QUESTION: After the diattenuator is divided out of a Mueller matrix, does the trace give the retardance?

I am testing the polar decomposition on a model that stands in for a rough aluminium surface, seen in reflection at 60° from the normal and 633 nm from an ambient of index 1. The smooth interface has an assumed complex index N = n − ik with n = 1.5 and k = 7.5. Roughness enters as an assumed depolariser that acts after the interface. It leaves S0 alone and multiplies (S1, S2, S3) by

K =
[ a, 0, 0 ]
[ 0, b, g ]
[ 0, g, c ]

with assumed entries a = 0.9, b = 0.8, c = 0.74 and g = 0.03. All results are therefore the model's and not measured properties of aluminium. The Mueller matrix, divided by its first element m₀₀, comes out as

[ 1, -0.0728, 0, 0 ]
[ -0.0655, 0.9000, 0, 0 ]
[ 0, 0, -0.7525, 0.2670 ]
[ 0, 0, -0.3005, -0.6747 ]

I want the retardance from this matrix. I can divide out the diattenuator. May I then read the retardance from the trace of what is left, or does the depolariser have to go first?

ANSWER

The depolariser has to go first. The retardance of your matrix is 158.31°. The trace taken too early gives 139.95°. Below are the conventions, the wrong route, the sign that betrays it, and the full decomposition. The numbers carry the unrounded matrix throughout.

CONVENTIONS

Fields vary as exp(+iωt), so absorption means N = n − ik with k > 0. In each beam the directions p, s and the direction of travel form a right-handed set. With θ the angle of incidence and sin θ = N sin θₜ, the Fresnel coefficients are

r_p = (N cos θ − cos θₜ) / (N cos θ + cos θₜ)
r_s = (cos θ − N cos θₜ) / (cos θ + N cos θₜ)

and their ratio is written ρ = r_p/r_s = tan ψ · exp(iΔ).

The Stokes parameters are

S0 = |E_p|² + |E_s|²
S1 = |E_p|² − |E_s|²
S2 = 2 Re(E_p E_s*)
S3 = −2 Im(E_p E_s*)

Matrix indices run from 0 to 3. A 3 by 3 block acts on (S1, S2, S3) and keeps the indices 1 to 3. The superscript ᵀ means transpose, and I is the identity.

A Mueller matrix is called physical here if it is a sum, with non-negative weights, of Mueller matrices that come from Jones matrices. Products of physical matrices are physical. A physical matrix turns every Stokes vector with |s| ≤ S0 into another that obeys the same inequality.

A retarder leaves S0 alone and rotates (S1, S2, S3) by an angle R between 0° and 180°, its retardance. For the smooth interface, E_p E_s* is multiplied by r_p r_s* = |r_s|² ρ, so the rotation block is

Q =
[ 1, 0, 0 ]
[ 0, cos Δ, sin Δ ]
[ 0, −sin Δ, cos Δ ]

In your model Δ lies between 0° and 180°, so its retardance is Δ itself.

WRONG ATTEMPT: THE ANSWER IN W4 IS WRONG

W1. The first row of M is m₀₀(1, D₁, 0, 0) with D₁ = -0.0728. The diattenuator is therefore

M_dia = m₀₀ ×
[ 1, D₁, 0, 0 ]
[ D₁, 1, 0, 0 ]
[ 0, 0, q, 0 ]
[ 0, 0, 0, q ]

with q = √(1 − D₁²) = 0.9973.

W2. Divide it out: M′ = M M_dia⁻¹. The lower 3 by 3 block of M′ is

m′ =
[ 0.9000, 0, 0 ]
[ 0, -0.7545, 0.2677 ]
[ 0, -0.3013, -0.6765 ]

W3. The diattenuator is gone, so m′ is the rotation of the retarder. A rotation by R has trace 1 + 2 cos R, hence tr m′ = 1 + 2 cos R.

W4. Then cos R = (tr m′ − 1)/2 = -0.7655, and R = 139.95°. (Wrong answer.)

THE SYMPTOM

A rotation has determinant 1. The block in W2 has

det m′ = 0.5320.

A second symptom needs no determinant. In a rotation by R, the trace fixes cos R, and the antisymmetric part fixes sin R: half the length of the vector

(m′₂₃ − m′₃₂, m′₃₁ − m′₁₃, m′₁₂ − m′₂₁)

equals sin R. Here the last two components vanish, and the first gives "sin R" = 0.2845. Together with the "cos R" of W4,

cos² + sin² = 0.6670,

where a rotation would give 1. No angle has this cosine and this sine, so m′ is not a rotation.

The inverse cosine in W4 raises no alarm. For this form of K,

(tr m′ − 1)/2 = [a − 1 + (b + c) cos Δ]/2.

Physicality of the depolariser requires b + c ≤ 1 + a (shown in step 6), so this expression stays at or above −1. With a, b and c no greater than 1 it also stays at or below 1. An angle comes out whether or not it means anything.

THE FAULTY LINE

It is W3. W1 and W2 stand. Removing the diattenuator leaves the product of a depolariser and a retarder, m′ = K Q, and not Q alone. The trace of K Q mixes shrinkage with rotation. The relation 1 + 2 cos R belongs to Q, which becomes available after K has been found and removed.

MENDED DERIVATION

The claim: a nonsingular physical Mueller matrix factors as

M = M_dep M_ret M_dia

with light meeting the diattenuator first. Write

M = m₀₀ ×
[ 1, Dᵀ ]
[ P, m ]

where D and P are columns of three elements and m is a 3 by 3 block.

Step 1: the first row is that of a proper diattenuator. If m₀₀ were 0, unpolarised light would leave with S0 = 0, hence with a zero Stokes vector, and M would be singular. So m₀₀ > 0. Now send in fully polarised light (1, −D/|D|), for D ≠ 0. It leaves with S0 = m₀₀(1 − |D|). Physicality forbids a negative value, so |D| ≤ 1. If |D| = 1, the whole outgoing vector is zero and M is singular. Hence |D| < 1.

Step 2: build the diattenuator from that row. With u = D/|D| and q = √(1 − |D|²), set

M_dia = m₀₀ ×
[ 1, Dᵀ ]
[ D, q I + (1 − q) u uᵀ ]

For D = 0 this is m₀₀ times the identity. Along u the matrix couples S0 and s·u through the 2 by 2 block with rows (1, |D|) and (|D|, 1). Across u it multiplies by q. Each part inverts separately. The result is that M_dia⁻¹ is the same expression with D replaced by −D and the factor m₀₀ replaced by 1/[m₀₀(1 − |D|²)]. The inverse is thus a positive multiple of another diattenuator, and it is physical too.

Step 3: divide it out. M and M_dia have the same first row, so M′ = M M_dia⁻¹ has first row (1, 0, 0, 0):

M′ =
[ 1, 0ᵀ ]
[ P_dep, m′ ]

with P_dep = (P − m D)/(1 − |D|²). Since M and M_dia are nonsingular, det M′ = det m′ ≠ 0.

Step 4: separate depolariser and retarder. Seek

M_dep =
[ 1, 0ᵀ ]
[ P_dep, K ]

M_ret =
[ 1, 0ᵀ ]
[ 0, Q ]

with K symmetric, its eigenvalues all of one sign, and Q a proper rotation. Their product equals M′ if and only if m′ = K Q. Multiplying by the transpose removes the rotation:

m′ m′ᵀ = K Q Qᵀ K = K².

The matrix m′ m′ᵀ is symmetric and positive definite, because m′ is nonsingular. It has one positive definite square root: keep the eigenvectors and take the positive roots of the eigenvalues. Therefore

K = ε √(m′ m′ᵀ), where ε = +1 or −1 is the sign of det m′.

The sign is forced. In three dimensions det K = ε |det m′| = det m′, so Q = K⁻¹ m′ has determinant +1. It is also orthogonal:

Q Qᵀ = K⁻¹ m′ m′ᵀ K⁻¹ = I.

So Q is a proper rotation, and the factors are fixed by M under the stated conditions on K and Q. M_dep is physical, being M′ followed on the right by an inverse retarder.

A physical matrix can have ε = −1. Average, with equal weights, three retarders that make half-turns about the S1, S2 and S3 axes. The block is −I/3. The rule gives K = −I/3 and Q = I. The positive root would give Q = −I, which is no rotation.

Step 5: read the retardance from Q.

cos R = (tr Q − 1)/2, where Q = K⁻¹ m′.

This replaces W3.

Step 6: check that your model meets the premises. The principal values of K are a and the two eigenvalues of its lower 2 by 2 block. Those two have sum b + c and difference h = √[(b − c)² + 4g²]. Along its principal axes K is a weighted sum of the identity and the three half-turns about these axes. The weights are

(1 + a + b + c)/4 = 0.860
(1 + a − b − c)/4 = 0.0900
(1 − a + h)/4 = 0.0462
(1 − a − h)/4 = 0.00379

All four are positive and their sum is 1, so the depolariser is physical. The second weight supplies the inequality b + c ≤ 1 + a used above. The interface comes from a Jones matrix, so M is physical as a product. It is nonsingular because |D₁| < 1 and det m′ > 0, and therefore ε = +1.

THE NUMBERS

For your matrix the square root can be taken by hand. The first element of m′ m′ᵀ stands alone, and its root is a = 0.9000. Call the lower 2 by 2 block B and its positive root X. The Cayley–Hamilton theorem gives

X² − (tr X) X + (det X) I = 0.

Since X² = B, det X = √(det B) and (tr X)² = tr B + 2 det X, this becomes

X = (B + √(det B) I) / √(tr B + 2√(det B)).

With B taken from W2 this yields

X =
[ 0.8000, 0.0300 ]
[ 0.0300, 0.7400 ]

These are the b, g and c that you put in. Removing K leaves

Q =
[ 1, 0, 0 ]
[ 0, -0.9292, 0.3695 ]
[ 0, -0.3695, -0.9292 ]

and

R = arccos[(tr Q − 1)/2] = 158.31°.

The Fresnel coefficients give Δ = 158.31° for the smooth interface, so the decomposition returns the retardance that was built in.

There is also a check that bypasses the square root. Multiplying out K Q for your block form gives

m′₂₂ + m′₃₃ = (b + c) cos Δ
m′₂₃ − m′₃₂ = (b + c) sin Δ

The entry g cancels in both. Since b + c > 0, the ratio of the second line to the first is tan Δ, and the signs of the two lines settle the quadrant. The angle is again 158.31°. This shortcut rests on the block form of your matrix and on a positive definite K; the route through steps 1 to 5 does not need the block form.

SIZE OF THE ERROR

Let R_w be the angle from W4. Subtracting cos Δ from its cosine gives

cos R_w − cos Δ = −[(1 − a) + (2 − b − c) cos Δ]/2.

For your surface the right-hand side is positive, so the early trace gives too small an angle:

R_w = 139.95° instead of 158.31°, an error of -18.4°.

The sign of the error depends on the interface. With this same K it vanishes where cos Δ = −(1 − a)/(2 − b − c), at Δ = 102.6°. Below that angle the early trace reads too high, and above it too low. Agreement at one value of Δ therefore does not vindicate W3.

The plainest control is a depolariser with no retarder at all. Put Δ = 0, so that Q = I and the true retardance is zero. With your K, W3 still reports arccos[(a + b + c − 1)/2] = 43.9°. That angle is produced by depolarisation alone.

The early-trace curve climbs only from 43.9° to 145.1° while the true retardance runs from 0° to 180°. Both angles are plotted against Δ, with a = 0.9, b = 0.8 and c = 0.74 held fixed. They agree only at the crossing, and your surface lies to its right, where the early trace reads too low.

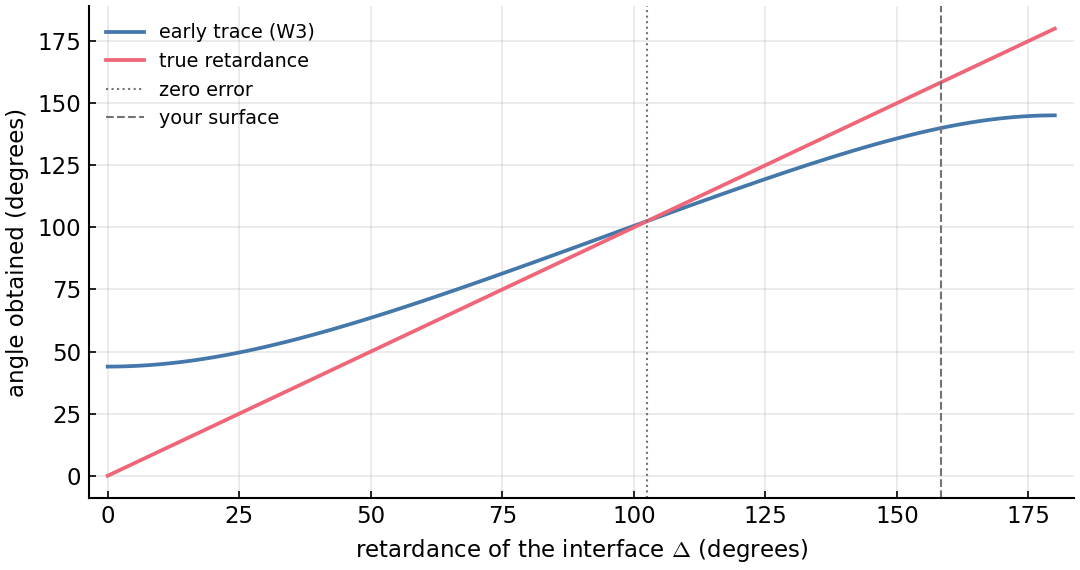

The error carries over to the optical constants. The Fresnel coefficients and Snell's law give ρ = −cos(θ + θₜ)/cos(θ − θₜ), hence (1 − ρ)/(1 + ρ) = cot θ cot θₜ and

N² = sin²θ × {1 + tan²θ × [(1 − ρ)/(1 + ρ)]²}.

The diattenuator supplies tan ψ = √[(1 + D₁)/(1 − D₁)] = 0.9297, which the slip leaves untouched. The two phases then lead to

with R = 158.31°: n = 1.50, k = 7.50
with R_w = 139.95°: n = 0.472, k = 3.98

The first line returns the index of the model. The second assigns the metal an extinction coefficient that is 0.530 times the one you put in, and the whole discrepancy comes from line W3.